# Groove profile from a scanned Gaussian etching beam

## Statement

A vertical beam of Gaussian cross-section, with $1/e^2$ intensity radius $w$, illuminates a solid in an etchant and travels once along a straight line at constant speed $V$. The surface recedes along its normal at a speed proportional to the locally absorbed flux, the absorptance is constant, and $v_0$ is the etch rate of a horizontal surface at the beam centre. Under premises P1–P5 below, a complete pass lowers the surface at a distance $y$ from the scan line by

$$
\Delta h(y)=D\exp\!\left(-\frac{2y^2}{w^2}\right),\qquad D=\sqrt{\frac{\pi}{2}}\;\frac{v_0w}{V}. \tag{1}
$$

The depth $\Delta h$ is measured along the beam direction. Equation (1) involves no expansion in the surface slope. It holds on the sloping walls that the beam itself creates and on an initial surface that is already inclined. The reason, proved below, is that tilting a surface element by an angle $\theta$ reduces the flux it receives by the factor $\cos\theta$, while its vertical displacement exceeds its normal displacement by the factor $1/\cos\theta$.

## Conventions and premises

The coordinates $x$ and $y$ are horizontal, with $x$ along the scan. The coordinate $z$ points downward, in the direction in which the light travels. The surface is $z=h(x,y,t)$ and the solid fills $z>h$, so etching increases $h$. Subscripts $x$, $y$ and $t$ on $h$ denote partial derivatives, and $|\nabla h|^2=h_x^2+h_y^2$. The intensity $I$ is power per unit area perpendicular to the beam. The absorbed flux $q$ is power per unit area of the actual, inclined surface.

**P1. Beam.** The light consists of parallel vertical rays, which the etchant neither attenuates nor deflects. The beam centre is at $x=Vt$, $y=0$, and at every depth

$$
I(x,y,t)=I_0\,g(x,y,t),\qquad g=\exp\!\left[-\frac{2\left[(x-Vt)^2+y^2\right]}{w^2}\right]. \tag{2}
$$

**P2. Absorption.** A fixed fraction $A$ of the power that strikes a surface element is absorbed there. The absorptance $A$ is independent of the angle of incidence, the polarisation and the time.

**P3. Single encounter.** The reflected light is not absorbed anywhere else on the surface.

**P4. Local, linear reaction.** The solid is a model n-type semiconductor whose dissolution consumes holes supplied by the light. Each absorbed photon, of energy $E_\gamma$ above the band gap, creates one electron–hole pair at the point where its ray meets the surface. A fraction $\eta$ of the holes reacts at that point without delay, and the electrons are drawn off through a back contact. Removing one atom takes $m$ holes, and the solid contains $N$ atoms per unit volume. The numbers $\eta$ and $m$ are independent of flux, depth and crystal orientation. The etch rate in the dark is zero.

**P5. Initial surface.** Before the pass the surface is a single-valued, continuously differentiable function $h_0(x,y)$ of bounded slope.

A *complete pass* is one in which the beam centre travels from $x=-\infty$ to $x=+\infty$. A scan of finite length is treated in Step 6.

## Proof

### Step 1. The etch law

By P4, a unit area of surface absorbs $q/E_\gamma$ photons per unit time. It therefore supplies $\eta q/E_\gamma$ reacting holes and loses $\eta q/(mE_\gamma)$ atoms per unit time. Each atom occupies the volume $1/N$. The volume removed per unit area and time is the normal speed $v_n$ of the surface, so

$$
v_n=Kq,\qquad K=\frac{\eta}{mNE_\gamma}. \tag{3}
$$

The constant $K$ is the volume removed per unit of absorbed energy. The remaining steps use P4 through the proportionality (3) alone, so they apply to any etching process that obeys it.

### Step 2. Geometry of a surface element

The vectors $(1,0,h_x)$ and $(0,1,h_y)$ are tangent to the surface. Their cross product is $(-h_x,-h_y,1)$. It has a positive $z$ component and therefore points into the solid. The unit normal in the direction of etching is

$$
\mathbf n=\frac{(-h_x,\,-h_y,\,1)}{\sqrt{1+|\nabla h|^2}}. \tag{4}
$$

The angle $\theta$ between $\mathbf n$ and the beam direction $\mathbf e_z$ is both the angle of incidence and the tilt of the surface from the horizontal. The length of the cross product is the ratio of the surface area $dS$ to its horizontal projection $dx\,dy$. Hence

$$
\cos\theta=\frac{1}{\sqrt{1+|\nabla h|^2}},\qquad \tan\theta=|\nabla h|,\qquad dx\,dy=\cos\theta\;dS. \tag{5}
$$

### Step 3. Flux absorbed on a slope

As long as $h$ is single-valued, each vertical ray meets the surface once, and no element shades another. The element $dS$ intercepts the rays that pass through its projection, which carry the power $I\,dx\,dy$. By P2 it absorbs the fraction $A$ of this power, and by P3 it absorbs nothing else. Thus $q\,dS=AI\,dx\,dy$, and (5) gives

$$
q=AI\cos\theta. \tag{6}
$$

The peak intensity follows from the beam power $P$. With $r$ the distance from the beam axis,

$$
P=\int_0^\infty I_0\,e^{-2r^2/w^2}\,2\pi r\,dr=\frac{\pi w^2}{2}\,I_0 .
$$

Inserting (2) and (6) in (3) then yields

$$
v_n=v_0\,g\cos\theta,\qquad v_0=KAI_0=\frac{2KAP}{\pi w^2}. \tag{7}
$$

For $g=1$ and $\theta=0$ the normal speed is $v_0$, in agreement with the definition of $v_0$ in the statement.

### Step 4. From normal speed to vertical speed

Follow a point $(X(t),Y(t),Z(t))$ that moves with the velocity $v_n\mathbf n$ and so stays on the surface. It satisfies $Z=h(X,Y,t)$ at all times. Differentiating this relation by the chain rule gives

$$
\dot Z=h_t+h_x\dot X+h_y\dot Y .
$$

The three velocity components are $v_n$ times the components of (4). Solving for $h_t$,

$$
h_t=v_n\,\frac{1+h_x^2+h_y^2}{\sqrt{1+|\nabla h|^2}}=v_n\sqrt{1+|\nabla h|^2}=\frac{v_n}{\cos\theta}. \tag{8}
$$

Equation (8) is kinematic and holds for any etch law. It says that two parallel planes of tilt $\theta$, a normal distance $v_n\,dt$ apart, are separated vertically by $v_n\,dt/\cos\theta$.

### Step 5. Cancellation of the slope

Substituting (7) in (8) removes the angle:

$$
h_t=v_0\exp\!\left[-\frac{2\left[(x-Vt)^2+y^2\right]}{w^2}\right]. \tag{9}
$$

The right side contains neither $h$ nor its derivatives. Each vertical column of the solid therefore deepens independently of its neighbours, at a rate fixed by the intensity above it. Given the initial surface, (9) has a unique solution, obtained by integrating over time at fixed $x$ and $y$.

This step shows what the premises contribute. An absorptance $A(\theta)$ would turn (9) into $h_t=KA(\theta)I$. A dark etch of normal speed $v_d$ would add the term $v_d\sqrt{1+|\nabla h|^2}$, by (8). In either case the slope would remain in the equation, and P2 and P4 exclude both.

### Step 6. Integration over the scan

Let the beam be on from $t_1$ to $t_2$, while its centre moves from $x_1=Vt_1$ to $x_2=Vt_2$. The Gaussian in (9) factorises, so

$$
\Delta h=h-h_0=v_0\,e^{-2y^2/w^2}\int_{t_1}^{t_2}e^{-2(Vt-x)^2/w^2}\,dt .
$$

Substitute $s=\sqrt2\,(Vt-x)/w$, for which $dt=w\,ds/(\sqrt2\,V)$. With the error function $\operatorname{erf}s=(2/\sqrt\pi)\int_0^s e^{-\sigma^2}d\sigma$, the time integral becomes

$$
\frac{w}{\sqrt2\,V}\int_{s_1}^{s_2}e^{-s^2}ds=\frac12\sqrt{\frac{\pi}{2}}\,\frac wV\left(\operatorname{erf}s_2-\operatorname{erf}s_1\right),
$$

where $s_1$ and $s_2$ are the values of $s$ at $t_1$ and $t_2$. The error function is odd, so with $D$ as defined in (1),

$$
\Delta h=\frac D2\,e^{-2y^2/w^2}\left[\operatorname{erf}\frac{\sqrt2\,(x_2-x)}{w}+\operatorname{erf}\frac{\sqrt2\,(x-x_1)}{w}\right]. \tag{10}
$$

This function is smooth and has a bounded gradient. By P5 the sum $h_0+\Delta h$ is then single-valued and of bounded slope at every stage of the scan. No overhang forms, and the condition used in Step 3 is met throughout.

For a complete pass, $x_1\to-\infty$ and $x_2\to+\infty$. Both error functions tend to 1, and (10) becomes (1). The initial surface $h_0$ does not appear in $\Delta h$, which proves the claim for sloping surfaces. ∎

The central depth can be written $D=v_0\tau$, where $\tau=\sqrt{\pi/2}\,w/V$ is the effective dwell time: the time for which a stationary beam would have to act to reach the same depth at its centre.

For a scan of finite length $L=x_2-x_1$, equation (10) gives the depth $D\operatorname{erf}[L/(\sqrt2\,w)]$ at the midpoint of the scan line. For $L=4w$ this falls short of $D$ by the fraction 6.3 × 10⁻⁵.

## Consequences

### Cross-section and volume balance

Integrating (1) across the groove and inserting $v_0$ from (7) gives the cross-sectional area removed,

$$
\Sigma=\int_{-\infty}^{\infty}\Delta h\,dy=\sqrt{\frac\pi2}\,Dw=\frac{\pi v_0w^2}{2V}=\frac{KAP}{V}. \tag{11}
$$

The same value follows from a balance that does not use the profile. The whole surface absorbs the power $AP$, so by (3) it loses the volume $KAP$ per unit time. In unit time the groove lengthens by $V$, so $V\Sigma=KAP$, which is (11).

In terms of the beam power the depth is

$$
D=\sqrt{\frac2\pi}\;\frac{KAP}{wV}. \tag{12}
$$

At fixed power and scan speed, halving $w$ doubles the depth and leaves the cross-section unchanged.

The groove narrows and deepens from 1.60 µm to 3.21 µm as the beam radius shrinks from 20 µm to 10 µm, while its cross-section stays at 40.2 µm². The curves show the profile (1) cut into a flat surface, with the vertical scale exaggerated, for three beam radii in the silicon model of the numerical illustration below, at fixed $P$ = 0.01 mW and $V$ = 1 µm/s.

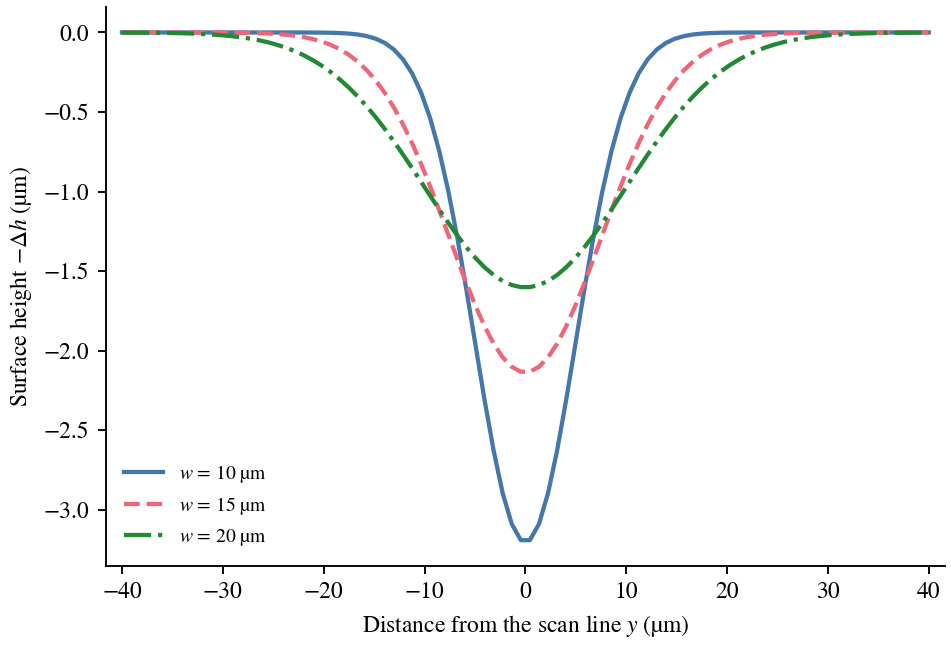

### Width and wall angle

Take a flat initial surface, $h_0=0$. The depth equals $D/2$ where $2y^2/w^2=\ln2$, so the full width at half depth is $w\sqrt{2\ln2}$, independent of power and scan speed. The slope and the second derivative of the finished profile are

$$
h_y=-\frac{4Dy}{w^2}\,e^{-2y^2/w^2},\qquad h_{yy}=-\frac{4D}{w^2}\left(1-\frac{4y^2}{w^2}\right)e^{-2y^2/w^2}.
$$

The wall is steepest where $h_{yy}=0$, at $y=\pm w/2$. Its tilt there obeys

$$
\tan\theta_{\max}=\frac{2}{\sqrt e}\,\frac Dw . \tag{13}
$$

### Repeated passes

The surface left by one pass satisfies P5 and can serve as the initial surface of the next. As long as P1–P4 hold, the depths therefore add, even when a later pass runs along the wall of an earlier groove. Identical passes along the lines $y=y_j$ give

$$
\Delta h=D\sum_j e^{-2(y-y_j)^2/w^2}. \tag{14}
$$

Since $D\propto1/V$, a number $k$ of passes along one line at speed $kV$ cut the same groove as one pass at speed $V$.

### A sufficient condition for P3

If the reflection is specular and the initial surface is flat, P3 can be deduced from the geometry for a range of $D/w$. Let $S$ be an upper bound on $|\nabla h|$ over all positions and times during the pass.

A ray that arrives along $\mathbf e_z$ leaves along $\mathbf e_z-2\cos\theta\;\mathbf n$. The upward component of this unit vector is $2\cos^2\theta-1=\cos2\theta$, and its horizontal component has magnitude $\sin2\theta$. The reflected ray thus rises by $\cot2\theta$ per unit of horizontal travel, while the surface beneath it rises by at most $S$. If $S<1/\sqrt3$, then $\theta<\pi/6$ everywhere and

$$
\cot2\theta>\frac{1}{\sqrt3}>S .
$$

The ray then stays above the surface and leaves without a second encounter.

The bound $S$ has to cover the moving front of the groove as well as its finished walls. Put $x_1\to-\infty$ and $x_2=Vt$ in (10), and write $\xi=x-Vt$ and $\operatorname{erfc}=1-\operatorname{erf}$. The surface during the pass is

$$
h=\frac D2\,e^{-2y^2/w^2}\operatorname{erfc}\frac{\sqrt2\,\xi}{w}. \tag{15}
$$

This shape travels with the beam, so $h_x=-h_t/V=-(v_0/V)\,g$. From (1), $(v_0/V)^2=(2/\pi)(D/w)^2$. Differentiating (15) with respect to $y$ and setting $u=4y^2/w^2$ gives

$$
|\nabla h|^2=\frac{D^2}{w^2}\,e^{-u}\left[\frac2\pi\,e^{-4\xi^2/w^2}+u\operatorname{erfc}^2\frac{\sqrt2\,\xi}{w}\right]\le\frac{D^2}{w^2}\,e^{-u}\left(\frac2\pi+4u\right),
$$

because the exponential in the bracket is at most 1 and $\operatorname{erfc}$ lies between 0 and 2. The derivative of the last expression with respect to $u$ is proportional to $4-2/\pi-4u$. The maximum therefore lies at $u=1-1/(2\pi)$, where $2/\pi+4u=4$. Taking the square root gives the bound

$$
S=\frac{2D}{w}\exp\!\left(-\frac12+\frac1{4\pi}\right).
$$

The requirement $S<1/\sqrt3$ becomes

$$
\frac Dw<\frac{1}{2\sqrt3}\exp\!\left(\frac12-\frac1{4\pi}\right). \tag{16}
$$

The right side equals 0.440. Below this ratio no specularly reflected ray meets the surface again.

## Numerical illustration: n-type silicon in hydrofluoric acid

A laser of vacuum wavelength $\lambda$ = 532 nm and power $P$ = 0.01 mW is focused to $w$ = 10 µm on a flat n-type silicon wafer in HF. It makes one complete pass at $V$ = 1 µm/s. The photon energy is $E_\gamma=2\pi\hbar c/\lambda$ = 2.33 eV. This exceeds the silicon band gap of 1.12 eV (compiled value at 300 K, listed by Wing 2021), as P4 requires.

The wafer and the acid are represented by the model P1–P5, with specular reflection and four assumed parameters:

- absorptance $A$ = 0.6;
- reacting fraction of the holes $\eta$ = 0.5;
- holes per dissolved atom $m$ = 4;
- atom density $N$ = 5 × 10²² cm⁻³.

The results below are those of this model.

**Rate and depth.** Equation (3) gives $K$ = 0.00670 mm³/J. The peak intensity is $I_0=2P/(\pi w^2)$ = 6.37 W/cm², so by (7) the peak etch rate is $v_0$ = 0.256 µm/s. The effective dwell time is $\tau$ = 12.5 s, and the central depth is

$D=v_0\tau$ = 3.21 µm.

The full width at half depth is 11.8 µm, and the cross-section (11) is 40.2 µm². The finished profile and its tilt are as follows.

| $\lvert y\rvert/w$ | Depth (µm) | Wall tilt (degrees) |
|---|---|---|
| 0 | 3.21 | 0 |
| 1/2 | 1.94 | 21.2 |
| 1 | 0.434 | 9.84 |
| 3/2 | 0.0356 | 1.22 |

**The surface under the beam.** At the beam centre the moving front has the slope $v_0/V$ = 0.256, a tilt of 14.3 degrees. By (7) the normal speed there is 0.248 µm/s, which is less than $v_0$. Division by $\cos\theta$, as (8) prescribes, restores the vertical speed of 0.256 µm/s.

**Beam radius over the depth.** By the paraxial propagation law of a Gaussian beam, the radius at a distance $z$ from the waist is $w\sqrt{1+z^2/z_R^2}$, with $z_R=\pi n_\ell w^2/\lambda$ in a liquid of refractive index $n_\ell$. For $n_\ell\ge1$ the length $z_R$ is at least 591 µm. With the waist on the original surface, the radius that P1 takes as constant grows over the depth $D$ by at most the fraction 1.5 × 10⁻⁵.

**Reflected light.** The ratio $D/w$ is 0.321, below the limit 0.440 of (16). The slope bound is $S$ = 0.421, less than $1/\sqrt3$. Every reflected ray therefore leaves the groove without a second encounter, and P3 is satisfied throughout the pass that cuts this groove of depth 3.21 µm.